\section*{Question}

\textbf{Timing jitter of an SRAM replica bitline: where do the factors $\sqrt{n}$ and $\sqrt{M}$ come from?}

The sense amplifiers of my SRAM array are fired by a replica bitline. This is a dummy line with the full capacitance of a data bitline, discharged by $n$ cells in parallel and watched by an inverter that switches at $V_{DD}/2$. A data bitline is discharged by one cell and should have dropped by $\Delta V$ when that inverter switches. The supply is 0.6 V, and the cell read current has a standard deviation $\sigma_I$ equal to 20\% of its mean $I$.

I would like to derive three statements: that the two times match for $n=V_{DD}/(2\Delta V)$, that the relative timing spread of the replica is $(\sigma_I/I)/\sqrt{n}$, and that dividing the same delay among $M$ stages of $n$ cells lowers the spread by a further $\sqrt{M}$. The delay is inversely proportional to the current, so on what grounds may I average as if it were linear? What has to be divided among the stages? Can the result be reached in two different ways, and what does each way assume?

\section*{Answer}

Write $s=\sigma_I/I$, and let $\varepsilon_M$ be the standard deviation of the delay of an $M$-stage replica divided by its mean. The result to be derived is
\begin{equation}\label{eq:result}
n=\frac{V_{DD}}{2\Delta V},\qquad
\varepsilon_M\simeq\frac{s}{\sqrt{nM}}=\frac{\sigma_I}{I}\sqrt{\frac{2\Delta V}{M\,V_{DD}}} .
\end{equation}
The single full-load replica is the case $M=1$. In a chain, each stage has $n$ cells of its own and $1/M$ of the bitline capacitance. The first equation matches the nominal times, meaning the times obtained when every cell carries the mean current. The sign $\simeq$ means that the ratio of the two sides tends to one as $s/\sqrt{n}\to0$, under the conditions stated in each derivation.

\subsection*{Model and conventions}

Both derivations start from the following premises.
\begin{enumerate}
\item A data bitline is a linear capacitor $C$, precharged to $V_{DD}$, without series resistance or leakage. Its complementary line stays at $V_{DD}$, so the data swing is the drop of the discharged line. The required swing satisfies $0<\Delta V\le V_{DD}/2$.
\item A cell that has been switched on draws a positive current that is constant in time and independent of the line voltage between $V_{DD}$ and $V_{DD}/2$.
\item The currents of distinct cells, in the replica and in the array, are independent and identically distributed, with mean $I$ and standard deviation $\sigma_I>0$. Probabilities refer to an ensemble of manufactured copies of the circuit, and jitter means the spread of the delay over these copies.
\item The inverter switches at $V_{DD}/2$ and adds no delay or load. The quantities $C$ and $V_{DD}$ are the same in all copies.
\item A replica of $M$ stages consists of $M$ lines of capacitance $C/M$, each precharged to $V_{DD}$ and each with its own $n$ cells and its own inverter. The first stage starts together with the data cell at $t=0$, and each inverter starts the next stage. The last inverter fires the sense amplifiers.
\end{enumerate}
Angle brackets denote ensemble means and $\operatorname{sd}$ denotes a standard deviation. The total replica delay is $T$, so that $\varepsilon_M=\operatorname{sd}(T)/\langle T\rangle$. The time a data cell takes to produce the swing $\Delta V$ is $t_d$. The nominal values of these times are $T_0$ and $t_0$. The charge removed from the whole replica up to its switching points is
\begin{equation}\label{eq:Q}
Q=\frac{C\,V_{DD}}{2},
\end{equation}
of which each stage supplies $Q/M$.

\subsection*{First derivation: linear response with a bounded remainder}

\textbf{Nominal matching.} Take $M=1$ and let $S=I_1+\dots+I_n$ be the sum of the cell currents. Kirchhoff's current law at the replica line gives
\begin{equation}\label{eq:ode}
C\frac{dV}{dt}=-S,\qquad V(t)=V_{DD}-\frac{S\,t}{C}.
\end{equation}
The line reaches $V_{DD}/2$ at $T=Q/S$. The same equation with a single current $I_d$ gives $t_d=C\Delta V/I_d$ for the data line. Setting every current equal to $I$,
\begin{equation}\label{eq:nominal}
T_0=\frac{C\,V_{DD}}{2nI},\qquad t_0=\frac{C\,\Delta V}{I}.
\end{equation}
In the condition $T_0=t_0$ both $C$ and $I$ cancel, which leaves
\begin{equation}\label{eq:match}
n=\frac{V_{DD}}{2\Delta V}.
\end{equation}
The replica has to fall $V_{DD}/(2\Delta V)$ times as far as the data line, and it is given that many times the current. If this ratio is not an integer, the nominal swing at firing is $IT_0/C=V_{DD}/(2n)$, so rounding $n$ down gives a swing larger than $\Delta V$. Wherever $n$ is eliminated in favour of $\Delta V$ below, the ratio is taken to be an integer.

\textbf{Response to the cell currents.} Define the fractional deviation of each cell and the average of these deviations,
\begin{equation}\label{eq:x}
\delta_i=\frac{I_i-I}{I},\qquad x=\frac1n\sum_{i=1}^{n}\delta_i .
\end{equation}
Then $S=nI(1+x)$, and the delay can be split into a constant, a linear part and a remainder:
\begin{equation}\label{eq:split}
\frac{T}{T_0}=\frac{1}{1+x}=1-x+r,\qquad r=\frac{x^2}{1+x}.
\end{equation}
This is an identity, since $(1-x)(1+x)+x^2=1$. In the linear part each cell enters with the weight $-1/n$: a cell that is stronger by the fraction $\delta_i$ shortens the delay by the fraction $\delta_i/n$.

By premise 3, $\langle\delta_i\rangle=0$, $\langle\delta_i^2\rangle=s^2$, and $\langle\delta_i\delta_l\rangle=0$ for $i\ne l$. Of the $n^2$ terms in $x^2$, the $n$ diagonal ones survive the averaging, so
\begin{equation}\label{eq:varx}
\langle x\rangle=0,\qquad
\langle x^2\rangle=\frac{n s^2}{n^2}=\eta^2,\qquad
\eta\equiv\frac{s}{\sqrt n}.
\end{equation}
The linear part $1-x$ therefore has mean one and standard deviation $\eta$. To transfer this to the delay itself, the remainder $r$ has to be bounded.

\textbf{The remainder.} Add two premises for this route. Every cell current is at least $aI$, with a fixed number $0<a<1$, and the kurtosis $\kappa=\langle\delta_i^4\rangle/s^4$ is finite. The first gives $1+x\ge a$, and hence $0\le r\le x^2/a$. Averaging \eqref{eq:split} then bounds the mean delay:
\begin{equation}\label{eq:meanbound}
1\le\frac{\langle T\rangle}{T_0}\le1+\frac{\eta^2}{a}.
\end{equation}
The spread of $r$ is controlled by the fourth moment of $x$. In the expansion of $(\sum_i\delta_i)^4$, any term in which some index occurs once averages to zero. There remain $n$ terms of the form $\delta_i^4$ and $3n(n-1)$ terms of the form $\delta_i^2\delta_l^2$ with $i\ne l$. Thus
\begin{equation}\label{eq:fourth}
\langle x^4\rangle=\frac{n\kappa+3n(n-1)}{n^4}\,s^4=K\eta^4,\qquad
K=3+\frac{\kappa-3}{n},
\end{equation}
and
\begin{equation}\label{eq:sdr}
\operatorname{sd}(r)\le\sqrt{\langle r^2\rangle}\le\frac{\sqrt{\langle x^4\rangle}}{a}=\frac{\sqrt K}{a}\,\eta^2 .
\end{equation}
For any two random variables of finite variance, the Cauchy--Schwarz inequality implies $|\operatorname{sd}(A+B)-\operatorname{sd}(A)|\le\operatorname{sd}(B)$, whether or not they are correlated. With $A=1-x$ and $B=r$, the ratio $\operatorname{sd}(T)/T_0$ differs from $\eta$ by at most $\sqrt K\eta^2/a$. Dividing by the mean and using \eqref{eq:meanbound},
\begin{equation}\label{eq:bounds}
\eta\,\frac{1-\sqrt K\,\eta/a}{1+\eta^2/a}\;\le\;\varepsilon_1\;\le\;\eta\left(1+\frac{\sqrt K\,\eta}{a}\right).
\end{equation}
The number $K$ lies between $3$ and $\kappa$ for every $n$. At fixed $a$ and $\kappa$, both bounds divided by $\eta$ therefore tend to one as $\eta\to0$. Inserting \eqref{eq:match},
\begin{equation}\label{eq:single}
\varepsilon_1\simeq\frac{s}{\sqrt n}=\frac{\sigma_I}{I}\sqrt{\frac{2\Delta V}{V_{DD}}}.
\end{equation}
The parameter that has to be small is $\eta$, the relative spread of the summed current. The currents add on the line before the reciprocal is taken, and this is what justifies the linear treatment.

\textbf{The chain.} Stage $j$ obeys \eqref{eq:ode} with $C/M$ in place of $C$, so its nominal delay is $T_0/M$. The $M$ nominal delays add up to $T_0$, and the matching condition \eqref{eq:match} is unchanged. Let $\delta_{ji}$ be the deviation of cell $i$ in stage $j$, and let $x_j$ and $r_j$ be formed from the cells of that stage as in \eqref{eq:x} and \eqref{eq:split}. Then
\begin{equation}\label{eq:chain}
\frac{T}{T_0}=\frac1M\sum_{j=1}^{M}\frac{1}{1+x_j}=1-\bar x+\bar r,
\end{equation}
where
\begin{equation}\label{eq:xbar}
\bar x=\frac{1}{nM}\sum_{j=1}^{M}\sum_{i=1}^{n}\delta_{ji},\qquad
\bar r=\frac1M\sum_{j=1}^{M}r_j .
\end{equation}
Each of the $nM$ cells now enters the linear part with the weight $-1/(nM)$. Counting diagonal terms as before,
\begin{equation}\label{eq:varxbar}
\langle\bar x^2\rangle=\frac{nM\,s^2}{(nM)^2}=\frac{s^2}{nM}.
\end{equation}
The $r_j$ depend on disjoint sets of cells and are therefore independent. Hence $\langle\bar r\rangle=\langle r\rangle$ and $\operatorname{sd}(\bar r)=\operatorname{sd}(r)/\sqrt M$. The spread of the linear part and the bound on the spread of the remainder are both divided by $\sqrt M$, while \eqref{eq:meanbound} stays as it is. The inequalities \eqref{eq:bounds} thus hold with $\sqrt M\,\varepsilon_M$ in place of $\varepsilon_1$, and $\varepsilon_M\simeq s/\sqrt{nM}$. Together with \eqref{eq:match}, this is \eqref{eq:result}.

\subsection*{Second derivation: the distribution of the crossing time}

This route assumes a definite law for the cell current and obtains the probability density of the delay, with no expansion about the nominal point.

\textbf{The summed current.} Let each cell current have the gamma density
\begin{equation}\label{eq:gamma}
p_k(y)=\frac{y^{k-1}e^{-y/\theta}}{\Gamma(k)\,\theta^{k}},\qquad y>0,
\end{equation}
where $y$ is the value of the current and $\Gamma$ is Euler's gamma function. Its mean is $k\theta$ and its variance is $k\theta^2$. Equating these to $I$ and $\sigma_I^2$ fixes the shape and the scale:
\begin{equation}\label{eq:ktheta}
k=\frac{1}{s^2},\qquad\theta=s^2I .
\end{equation}
The substitution $w=(u+1/\theta)y$ reduces the Laplace transform of the density to Euler's integral, with the result
\begin{equation}\label{eq:laplace}
\int_0^\infty e^{-uy}p_k(y)\,dy=(1+\theta u)^{-k},\qquad u\ge0 .
\end{equation}
For the total current $S$ of the $n$ independent cells of one stage, $e^{-uS}$ is a product of independent factors, so
\begin{equation}\label{eq:nu}
\langle e^{-uS}\rangle=(1+\theta u)^{-\nu},\qquad\nu=nk=\frac{n}{s^2}.
\end{equation}
A probability distribution on the positive axis is determined by its Laplace transform. The total current therefore has the density $p_\nu$, with the same scale $\theta$ as a single cell.

\textbf{The crossing time.} Let a line have to lose the charge $q$ to reach its threshold, and call the time this takes $\tau$. By charge conservation, the threshold has been reached by time $t$ if and only if $St\ge q$. Hence
\begin{equation}\label{eq:cdf}
P(\tau\le t)=P(S\ge q/t)=\int_{q/t}^{\infty}p_\nu(y)\,dy .
\end{equation}
Differentiating with respect to $t$ gives the density of the crossing time,
\begin{equation}\label{eq:density}
f(t)=\frac{q}{t^2}\,p_\nu\!\left(\frac qt\right)
=\frac{\beta^{\nu}}{\Gamma(\nu)}\,t^{-\nu-1}e^{-\beta/t},\qquad
\beta=\frac q\theta .
\end{equation}
With $w=\beta/t$, its moments are again Euler integrals:
\begin{equation}\label{eq:moments}
\langle\tau^m\rangle=\frac{\beta^m}{\Gamma(\nu)}\int_0^\infty w^{\nu-m-1}e^{-w}\,dw
=\beta^m\,\frac{\Gamma(\nu-m)}{\Gamma(\nu)} .
\end{equation}
The integral converges at $w=0$ for $m<\nu$. Assume $\nu>2$, that is $n>2s^2$, so that the variance exists. The recurrence $\Gamma(z+1)=z\Gamma(z)$ then gives
\begin{equation}\label{eq:three}
\left\langle\frac1\tau\right\rangle=\frac\nu\beta,\qquad
\langle\tau\rangle=\frac{\beta}{\nu-1},\qquad
\langle\tau^2\rangle=\frac{\beta^2}{(\nu-1)(\nu-2)} .
\end{equation}

\textbf{Matching.} Since $\nu\theta=nI$, the first of these moments shows that the harmonic mean of the crossing time is
\begin{equation}\label{eq:harmonic}
\left\langle\frac1\tau\right\rangle^{-1}=\frac{q}{nI}.
\end{equation}
It does not depend on $s$, and it equals the nominal crossing time. A replica stage has $n$ cells and $q=Q/M$. The data line has one cell and $q=C\Delta V$. Requiring the harmonic means of the $M$ stages to add up to that of the data line gives
\begin{equation}\label{eq:match2}
M\,\frac{Q/M}{nI}=\frac{C\Delta V}{I}
\quad\Longrightarrow\quad n=\frac{Q}{C\Delta V}=\frac{V_{DD}}{2\Delta V},
\end{equation}
for any $M$ and any admissible $s$.

The arithmetic means follow from the second moment listed in \eqref{eq:three}. For $s<1$ they are
\begin{equation}\label{eq:means}
\langle T\rangle=\frac{Q}{I\,(n-s^2)},\qquad
\langle t_d\rangle=\frac{C\Delta V}{I\,(1-s^2)} .
\end{equation}
Equating these instead would require the cell number
\begin{equation}\label{eq:nmean}
n_{\mathrm{mean}}=s^2+(1-s^2)\,\frac{V_{DD}}{2\Delta V},
\end{equation}
which tends to \eqref{eq:match2} as $s\to0$. The two meanings of matching thus differ at order $s^2$, and \eqref{eq:result} uses the nominal one.

\textbf{The spread.} The total delay is $T=\tau_1+\dots+\tau_M$, with independent stage delays that share the density \eqref{eq:density}. Its mean is $M\langle\tau\rangle$. Its square contains $M$ terms $\tau_j^2$ and $M(M-1)$ products of different stage delays, and the mean of each product factorises:
\begin{equation}\label{eq:T2}
\langle T^2\rangle=M\langle\tau^2\rangle+M(M-1)\langle\tau\rangle^2 .
\end{equation}
Therefore
\begin{equation}\label{eq:epsM}
\varepsilon_M^2=\frac{\langle T^2\rangle}{\langle T\rangle^2}-1
=\frac1M\left(\frac{\langle\tau^2\rangle}{\langle\tau\rangle^2}-1\right).
\end{equation}
By \eqref{eq:three}, the bracket is $(\nu-1)/(\nu-2)-1=1/(\nu-2)$. The scale $\beta$ has cancelled, and with it the capacitance and the mean current. Inserting $\nu=n/s^2$ gives the closed form
\begin{equation}\label{eq:closed}
\varepsilon_M=\frac{s}{\sqrt{M\,(n-2s^2)}}
=\frac{s}{\sqrt{nM}}\left(1-\frac{2s^2}{n}\right)^{-1/2}.
\end{equation}
The last factor is $1+s^2/n+O(s^4/n^2)$ and tends to one as $s/\sqrt n\to0$. With $n$ from \eqref{eq:match2}, this is again \eqref{eq:result}.

\subsection*{What each route assumes}

\textbf{The first route} adds to the five premises a lower bound $aI$ on the cell current and a finite kurtosis. It leaves the shape of the distribution free. In return it gives an interval, \eqref{eq:bounds}, whose width relative to $\eta$ shrinks to zero with $\eta$. It shows that the leading term is the same for all distributions in this class that share a value of $s$.

\textbf{The second route} adds the gamma law \eqref{eq:gamma} and the condition $n>2s^2$, together with $s<1$ where the mean data time is used. It needs no small parameter to reach \eqref{eq:closed}, and it gives the whole distribution of a stage delay. The correction factor in \eqref{eq:closed} has been derived for the gamma law and belongs to that law.

Neither set of premises contains the other. The gamma density extends down to zero current, so it has no lower bound $aI$. A current that takes the two values $I(1\pm s)$ with equal probability, with $s<1$, satisfies the premises of the first route and is not gamma distributed.

\textbf{Both routes restrict weak currents.} If $S$ had a continuous density $p$ with $p(0)>0$, the integral of $p(S)/S$ would diverge logarithmically at the origin, and the delay would have neither a mean nor a variance. A sum of untruncated Gaussian currents has such a density. The values of $I$ and $\sigma_I$ alone therefore do not guarantee that $\varepsilon_M$ exists. The lower bound in the first route and the condition $\nu>2$ in the second each remove this divergence.

\textbf{The factor $\sqrt M$ needs less than the factor $\sqrt n$.} Equations \eqref{eq:T2} and \eqref{eq:epsM} use independent, identically distributed stage delays of finite variance and make no use of the gamma law. Changing the load from $C$ to $C/M$ rescales a stage delay without changing its relative spread. Hence
\begin{equation}\label{eq:sqrtM}
\varepsilon_M=\frac{\varepsilon_1}{\sqrt M}
\end{equation}
is an equality for any current distribution for which $\varepsilon_1$ exists.

\textbf{Both routes divide the load.} A chain of $M$ full-load stages with $n$ cells each would obey \eqref{eq:sqrtM} too, but its nominal delay would be $MT_0$. Putting all $nM$ cells on one full-load line would give the same leading-order spread, but the nominal delay would be $T_0/M$ and the nominal data swing $\Delta V/M$. Giving each stage the capacitance $C/M$ lets $nM$ cells take part in the average while the total delay stays at $T_0$.

\textbf{Both routes need independent cells.} Suppose instead that every pair among the $nM$ replica cells has the correlation coefficient $\rho\ge0$. Each of the $nM(nM-1)$ off-diagonal terms in $\bar x^2$ then contributes $\rho s^2/(nM)^2$, and \eqref{eq:varxbar} becomes
\begin{equation}\label{eq:rho}
\langle\bar x^2\rangle=s^2\left(\rho+\frac{1-\rho}{nM}\right).
\end{equation}
The spread of the linear part cannot fall below $s\sqrt\rho$, however many cells are used. A factor that multiplies the currents of the replica and of the data cell alike has a different effect: it divides $T$ and $t_d$ by the same number and cancels from $T/t_d$.

\textbf{Both routes use a constant current for the matching.} Suppose that cell $i$ draws $I_i\,g(V)$, with one positive, dimensionless function $g$ common to all cells. Separating variables in $C\,dV/dt=-S\,g(V)$ shows that the delay is still a fixed charge divided by $S$, with $Q$ replaced by $C$ times the integral of $1/g$ over the swing. The formulas for $\varepsilon_M$ in terms of $n$ are therefore unchanged, while the matching condition becomes
\begin{equation}\label{eq:g}
n=\int_{V_{DD}/2}^{V_{DD}}\frac{dV}{g(V)}\Bigg/\int_{V_{DD}-\Delta V}^{V_{DD}}\frac{dV}{g(V)} .
\end{equation}
For constant $g$ this reduces to \eqref{eq:match}. The form of \eqref{eq:result} that contains $\sqrt{2\Delta V/V_{DD}}$ thus rests on premise 2.

\textbf{Both routes fix the switching point.} If inverter $j$ switches at $V_{DD}/2+e_j$, the delay of its stage is multiplied by $1-2e_j/V_{DD}$. Let the offsets $e_j$ have zero mean and standard deviation $\sigma_V$, and let them be independent of each other and of the currents. The variance of the linear part of $T/T_0$ is then
\begin{equation}\label{eq:trip}
\frac1M\left(\frac{s^2}{n}+\frac{4\sigma_V^2}{V_{DD}^2}\right).
\end{equation}
The added term falls with the number of stages and does not depend on the number of cells per stage. Premise 4 sets it to zero.

\subsection*{Numbers for the 0.6 V array}

Take the given supply and the given current spread of 20\%. Assume, as parameters of a model array, a required swing $\Delta V$ of 50 mV, a bitline capacitance of 40 fF and a mean cell current of 4 $\mu$A. The values below are those of this model.

Equation \eqref{eq:match} gives 6 cells per stage, and \eqref{eq:nominal} gives a nominal delay of 500 ps. The leading-order spread of the single replica is 8.16\%, which corresponds to 40.8 ps. Four stages reduce it to 4.08\%, or 20.4 ps.

For gamma-distributed currents, \eqref{eq:means} gives a mean replica delay of 503 ps and a mean data time of 521 ps. Matching these two means would call for the value 5.80 in \eqref{eq:nmean}, whose nearest integer is again 6.

For the two-valued current $I(1\pm s)$, the number $l$ of strong cells on the line is binomially distributed, so the moments of the single-stage delay are finite sums:
\begin{equation}\label{eq:two}
\langle T^m\rangle=\frac{T_0^m}{2^n}\sum_{l=0}^{n}\binom nl\left(1+s\,\frac{2l-n}{n}\right)^{-m}.
\end{equation}
This law has $a=1-s$ and $\kappa=1$, for which \eqref{eq:bounds} places $\varepsilon_1$ between 6.75\% and 9.53\%. The sums give 8.31\%, inside that interval.

The table lists $\varepsilon_M$ in percent: at leading order from \eqref{eq:result}, for the gamma law from \eqref{eq:closed}, and for the two-valued law from \eqref{eq:two} and \eqref{eq:sqrtM}. Every row has the same nominal delay.

\begin{center}
\begin{tabular}{cccccc}
\hline
$M$ & cells $nM$ & $C/M$ (fF) & leading order & gamma & two-valued\\
\hline
1 & 6 & 40.0 & 8.16 & 8.22 & 8.31\\
2 & 12 & 20.0 & 5.77 & 5.81 & 5.87\\
4 & 24 & 10.0 & 4.08 & 4.11 & 4.15\\
8 & 48 & 5.0 & 2.89 & 2.91 & 2.94\\
\hline
\end{tabular}
\end{center}

In every row the spread exceeds the leading-order value, by the factor 1.007 for the gamma law and 1.017 for the two-valued law. The two laws have the same mean and variance, so the correction to \eqref{eq:result} depends on the shape of the distribution.

How well does the linear treatment hold as the cell currents spread more widely? The plot shows $\varepsilon_1$ against $s$ for $n$ fixed at 6 cells: the leading order $s/\sqrt n$, the exact results for the gamma and two-valued laws, and the bounds \eqref{eq:bounds} for the two-valued law, with $a=1-s$ and $\kappa=1$. Both exact curves nearly coincide with the leading order at the given spread of 20\% and rise slowly above it as $s$ grows, the two-valued one faster, while the interval between the bounds becomes much wider than the actual error.

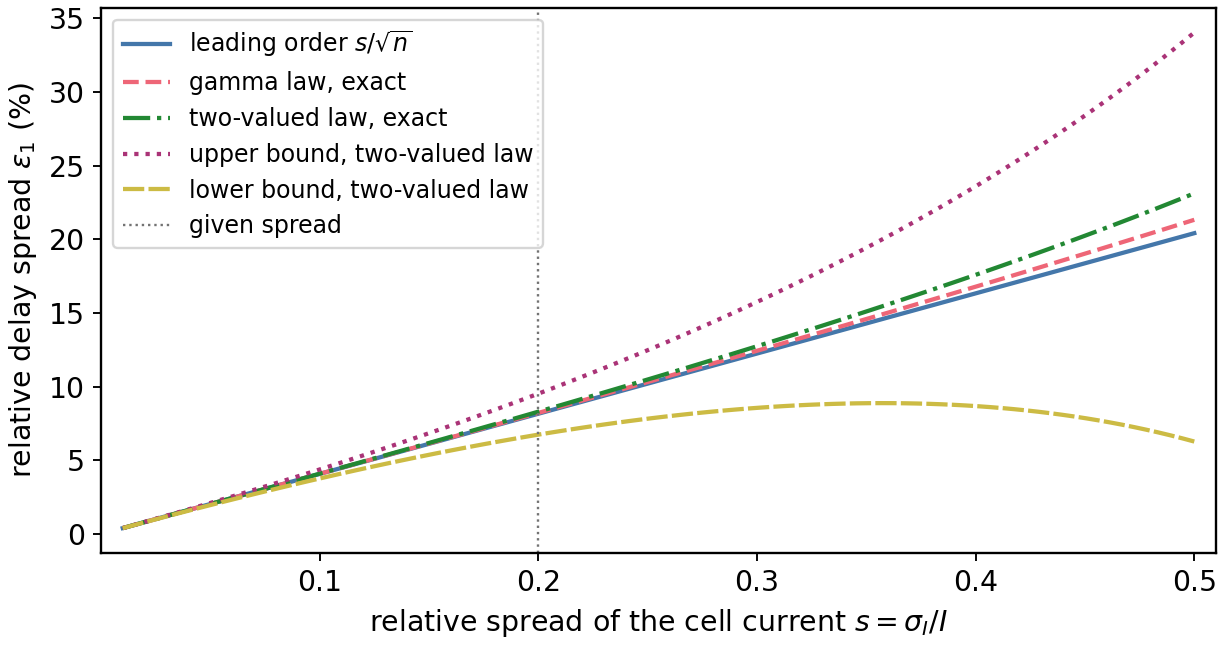

The swing presented to a sense amplifier at firing is $I_dT/C$. With the nominal times matched and $I_d=I(1+\delta_d)$, it equals $\Delta V(1+\delta_d)\,T/T_0$, whose linear part is $\Delta V(1+\delta_d-\bar x)$ by \eqref{eq:chain}. The data cell is independent of the replica cells, so this linear part has the standard deviation
\begin{equation}\label{eq:swing}
\sigma_{\mathrm{swing}}=s\,\Delta V\sqrt{1+\frac{1}{nM}} .
\end{equation}
This is 10.8 mV for one stage and 10.2 mV for four. As $M$ grows it approaches the contribution $s\,\Delta V$ of the data cell itself, which is 10 mV.